In a nanosheet transistor the gate wraps around each of several thin silicon sheets, and current flows along their surfaces. The length of surface that the gate encloses, added up over all sheets, is called the *effective width*. Before any losses outside the channel, two transistors with equal gate length and equal effective width carry the same current. A designer can therefore choose between a few wide sheets and many narrow ones. The two stacks below are cut across the direction of current, which runs into the page.

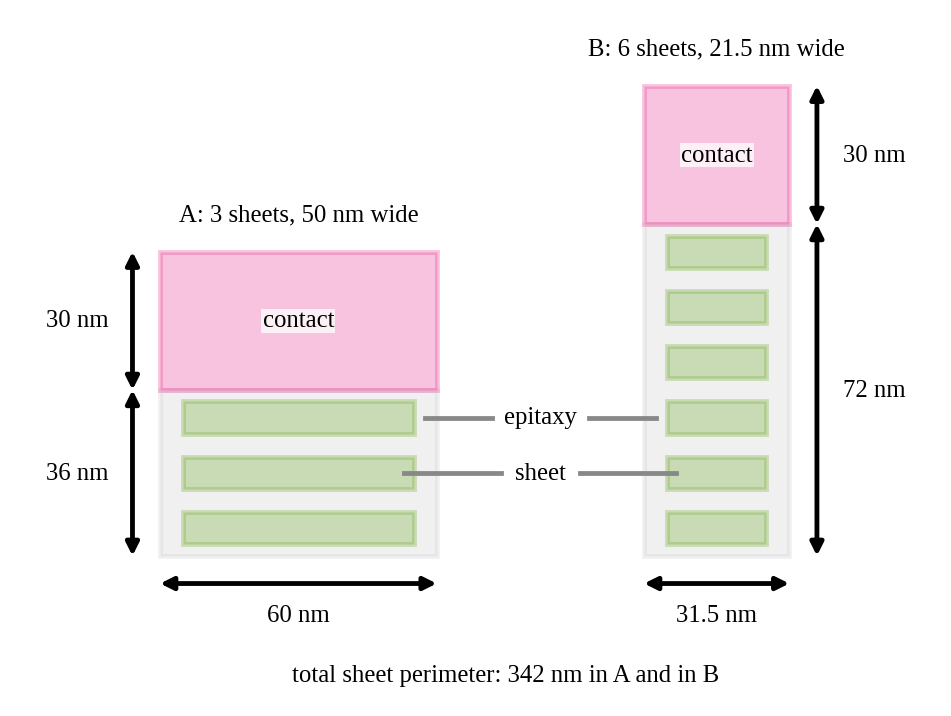

The line at the bottom sets the terms of the comparison: both stacks have the same effective width. It also gives the sheet thickness, which is not marked. Each sheet of A has a third of the total perimeter, 114 nm. Take away its top and bottom faces, 50 nm each, and 14 nm remain for two side edges, so the sheet is 7 nm thick. The same sum for B gives the same thickness. B has twice as many side edges, and these make up part of what its narrower faces lack.

**Floor space.** Compare the two horizontal arrows. B needs little more than half the width of chip that A needs. If transistors must be packed closely side by side, B is the choice.

**Resistance.** All the current of a stack passes through the one pink contact on top. With equal contact length into the page, the contact resistance is inversely proportional to the contact's width, so the ratio of the same two arrows now counts against B. A first-order model with values close to those of silicon logic gives 126 Ω for the contact of A, on each side of the gate. For B the width ratio turns this into 239 Ω.

Two further effects point the same way. Between the epitaxy and the gated channel, current has to pass through the cross-section of the sheets, and the total green area is smaller in B: 903 nm² against 1050 nm². Equal perimeter doesn't mean equal area. Then follow the current from the contact down to the lowest sheet, and count the steps from one sheet level to the next. B has more of them, and each adds resistance.

**Capacitance.** The gate, not drawn, stands a few nanometres in front of this cross-section, behind an insulating spacer. It faces the contact and the epitaxy like the second plate of a capacitor. Roughly, the plate area is the whole outline of a stack minus the green sheets, through which the channel passes.

Which stack has the larger plate? Treat the two colours separately, and let $h$ be the height of the pink block in nanometres. The grey area left around the sheets is 1110 nm² in A and 1365 nm² in B, so here the tall stack is worse. The pink area is $h$ times the width, and here the wide stack is worse. The totals, in nm², are

$$S_A = 1110 + 60\,h, \qquad S_B = 1365 + 31.5\,h .$$

They are equal when $28.5\,h = 255$, at $h \approx 9$ nm. Now look at the height actually drawn. It lies well above this value, so the taller transistor has the *smaller* plate: 2310 nm² against 2910 nm². Much of the unwanted capacitance comes from the block above the sheets, and a narrow stack carries a narrow block. If the contact and the gate beside it could be lowered to less than 9 nm above the stack, A would have the smaller plate.

**Speed and energy.** B has less capacitance to charge but more resistance in the way. To see which matters more, let an inverter built from two such transistors drive an equal inverter through a short wire. The load is then 835 aF for A. For B, the smaller plates and a slightly smaller fringe field bring it down to 791 aF, a saving of 5 %. At equal supply voltage, the energy drawn per switching cycle falls by the same 5 %.

The delay is proportional to load divided by current, so B is faster only if it loses less than 5 % of the current. The model provides a test. If the contact resistance of A is raised from 126 Ω to 179 Ω, with everything else unchanged, the average switching current drops from 242 µA to 228 µA, a loss of 6 %. That already outweighs the saving, and the contact of B lies well beyond 179 Ω, with the other two resistances still to be added. For these contacts, A is faster.

A longer wire would strengthen this result. It adds the same capacitance to both loads, so the saving of B becomes a smaller fraction of the total, while its loss of current remains.

So the choice depends on what is scarce:

| What matters most | Better stack | Reason |
|---|---|---|
| Chip width | B | sheets are added upwards |
| Switching energy | B, with the contact height drawn | less area faces the gate |
| Speed | A | a wider contact and a shorter way down |

Effective width tells how much channel the gate controls. The shape of the stack decides how easily current reaches that channel, and how much else must be charged along with it.

Run time: the run behind this took 0.11 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
